## Appendix: Residual tunnelling gap set by the compliance current

### Problem

A vacuum gap switch has an Ag₂S electrode on which an Ag tip grows towards a silver-coated counter electrode. The gap between tip and counter electrode has width $x$, initially 1 nm. A source applies 0.2 V in the polarity that makes the tip grow, and it limits the current to a compliance value $I_c$. All voltages and currents are counted positive in this polarity.

The switch is described by the following model.

- **Barrier.** Both surfaces that face the gap are taken as Ag(100), with the compiled work function $\phi$ = 4.36 eV (Patra 2017). The barrier is rectangular with height $\phi$ above the Fermi level. Image forces and the tilt of the barrier under bias are left out.
- **Conduction.** One spin-degenerate channel carries the current. Its transmission is the semiclassical exponential factor, evaluated at the Fermi level and held constant over the bias window. The whole cell voltage $V$ drops across the gap.
- **Growth.** The tip advances at a rate $v(V)$ that is continuous, positive for $V>V_s$ and zero for $V\le V_s$. The stopping voltage is assumed to be $V_s$ = 0.1 V.

Find:

1. the decay constant $\kappa$ and the gap resistance $R(x)$;
2. the residual gap for compliance currents of 1, 10, 100 and 1000 nA;
3. the change of the gap per decade of compliance current, and the compliance current at which the gap closes;
4. the compliance current that leaves a gap of 0.25 nm;
5. the distance that the tip travels after the source has entered compliance.

### Solution

**1. Gap resistance.** With energies measured from the Fermi level, an electron at that level obeys, inside the barrier,

$$-\frac{\hbar^2}{2m_e}\frac{d^2\psi}{dz^2}+\phi\,\psi=0 .$$

The decaying solution is $\psi\propto e^{-\kappa z}$ with

$$\kappa=\frac{\sqrt{2m_e\phi}}{\hbar}.$$

The work function above gives $\kappa$ = 10.7 nm⁻¹, hence $2\kappa$ = 21.4 nm⁻¹. The semiclassical transmission is

$$T(x)=\exp\left(-2\int_0^x\kappa\,dz\right)=e^{-2\kappa x}.$$

For one spin-degenerate channel, the Landauer formula gives the current

$$I=\frac{2e}{h}\,T(x)\int_{-\infty}^{\infty}\left[f(E-eV)-f(E)\right]dE=\frac{2e^2}{h}\,T(x)\,V ,$$

where $f$ is the Fermi function and $e$ the elementary charge. The second equality holds because the integral of the difference of the two Fermi functions equals $eV$. Therefore

$$R(x)=\frac{V}{I}=R_0\,e^{2\kappa x},\qquad R_0=\frac{h}{2e^2}.$$

The prefactor is $R_0$ = 12906 Ω. It is the resistance of the model at $x=0$, which defines contact.

**2. Residual gap.** Let $V_a$ be the source voltage. The source delivers $V_a$ as long as the current stays below $I_c$; after that it holds the current at $I_c$. The cell voltage is thus

$$V(x)=\min\left(V_a,\;I_cR_0e^{2\kappa x}\right).$$

Since $V_a>V_s$, the tip advances at first. As the gap narrows, $V$ stays at $V_a$ until compliance begins and then falls. It reaches $V_s$ when

$$I_cR_0e^{2\kappa x_s}=V_s ,$$

which gives

$$\boxed{x_s=\frac{1}{2\kappa}\ln\frac{V_s}{I_cR_0}},\qquad I_c<\frac{V_s}{R_0}.$$

For every $x>x_s$ the voltage exceeds $V_s$ and the tip advances; at $x_s$ the rate is zero. The gap therefore decreases and cannot pass below $x_s$. Nor can it settle at a larger value, because the growth rate there is positive. Its final value is $x_s$.

For $I_c$ = 100 nA the numbers are

$V_s/(I_cR_0)$ = 0.1 V / (100 nA × 12906 Ω) = 77.5,

$x_s$ = ln(77.5) / (21.4 nm⁻¹) = 0.203 nm.

The resistance at rest follows from the stopping condition as $R(x_s)=V_s/I_c$. It contains neither $\kappa$ nor $R_0$. The four compliance currents give:

| $I_c$ (nA) | $R(x_s)$ (Ω) | $x_s$ (nm) |
|---|---|---|
| 1 | 1.00 × 10⁸ | 0.419 |
| 10 | 1.00 × 10⁷ | 0.311 |
| 100 | 1.00 × 10⁶ | 0.203 |
| 1000 | 1.00 × 10⁵ | 0.0957 |

**3. Step per decade and contact.** For two compliance currents, both below $V_s/R_0$, the difference of the residual gaps is

$$x_s(I_c)-x_s(10I_c)=\frac{\ln 10}{2\kappa}.$$

This equals 0.108 nm. The stopping voltage and $R_0$ cancel, so the step depends on the barrier through $\kappa$ alone. 

The residual gap reaches zero at

$$I_{\mathrm{contact}}=\frac{V_s}{R_0},$$

that is, at 0.1 V / (12906 Ω) = 7750 nA. At this current or above it, $V(x)>V_s$ for every $x>0$, and growth leads to contact. For example, at a compliance current of 10000 nA the cell voltage at $x=0$ is 0.129 V, which still exceeds $V_s$. The logarithmic formula would then return a negative length; the residual gap is zero instead.

The cell voltage $V(x)$ at five compliance currents is compared here with the stopping voltage $V_s$ = 0.1 V, for $V_a$ = 0.2 V and $\phi$ = 4.36 eV. Read from right to left, as the gap narrows, the curves for the four smaller currents leave the plateau at $V_a$ and cross $V_s$ at residual gaps that are equally spaced per decade of current; the tip does not reach the parts to the left of these crossings. The curve for 10000 nA stays above $V_s$ all the way to contact.

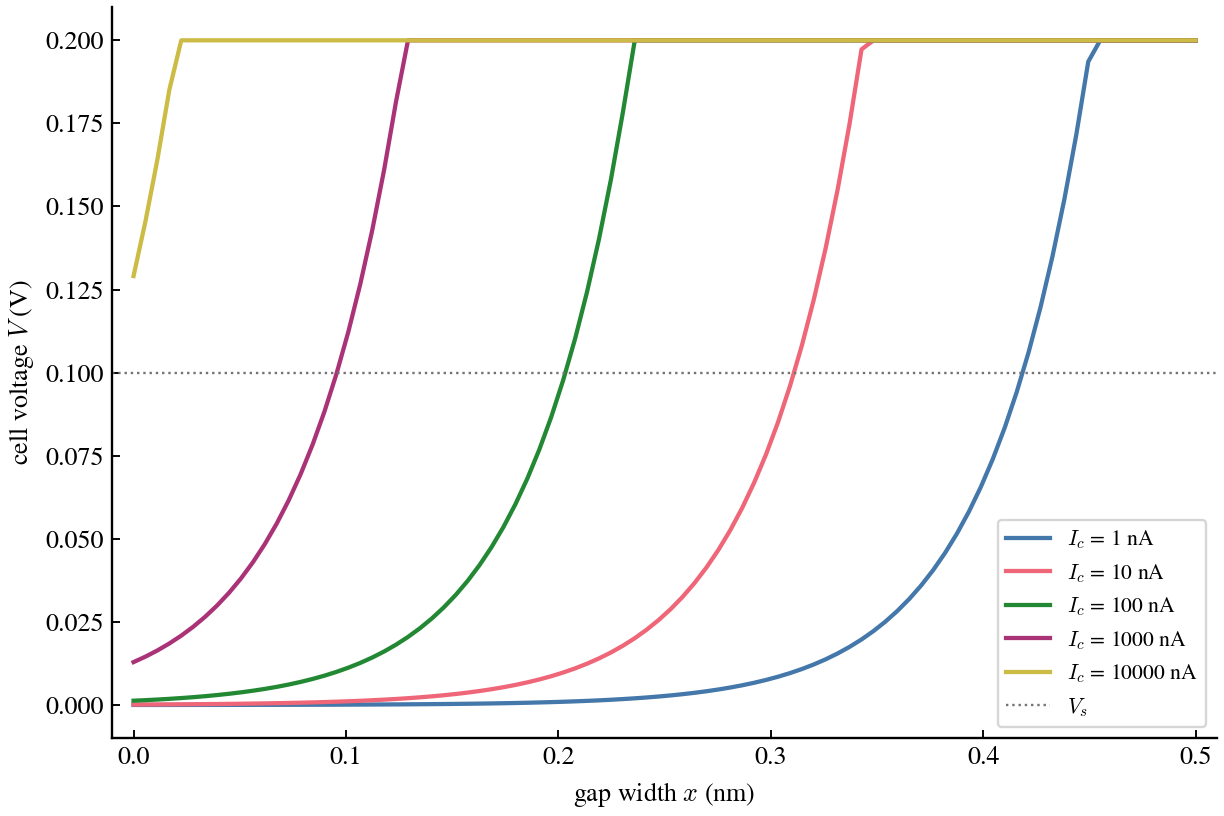

**4. Compliance current for a chosen gap.** Solving the stopping condition for the current gives

$$I_c=\frac{V_s}{R_0}\,e^{-2\kappa x_s}.$$

For $x_s$ = 0.25 nm the exponent is $2\kappa x_s$ = 5.35, and the required compliance current is 36.8 nA.

**5. Travel under compliance.** The source enters compliance at the gap $x_c$ where $I_cR_0e^{2\kappa x_c}=V_a$, so

$$x_c=\frac{1}{2\kappa}\ln\frac{V_a}{I_cR_0},\qquad x_c-x_s=\frac{1}{2\kappa}\ln\frac{V_a}{V_s}.$$

For $I_c$ = 100 nA, compliance begins at $x_c$ = 0.236 nm. The tip then advances by a further 0.0324 nm while the cell voltage falls from 0.2 V to 0.1 V. This distance is the same for all four currents in the table, because $I_c$ cancels.

### Result

In this model the compliance current selects the residual gap through $x_s=(2\kappa)^{-1}\ln[V_s/(I_cR_0)]$. Each tenfold increase of $I_c$ below the contact current narrows the gap by 0.108 nm, and the gap closes at 7750 nA.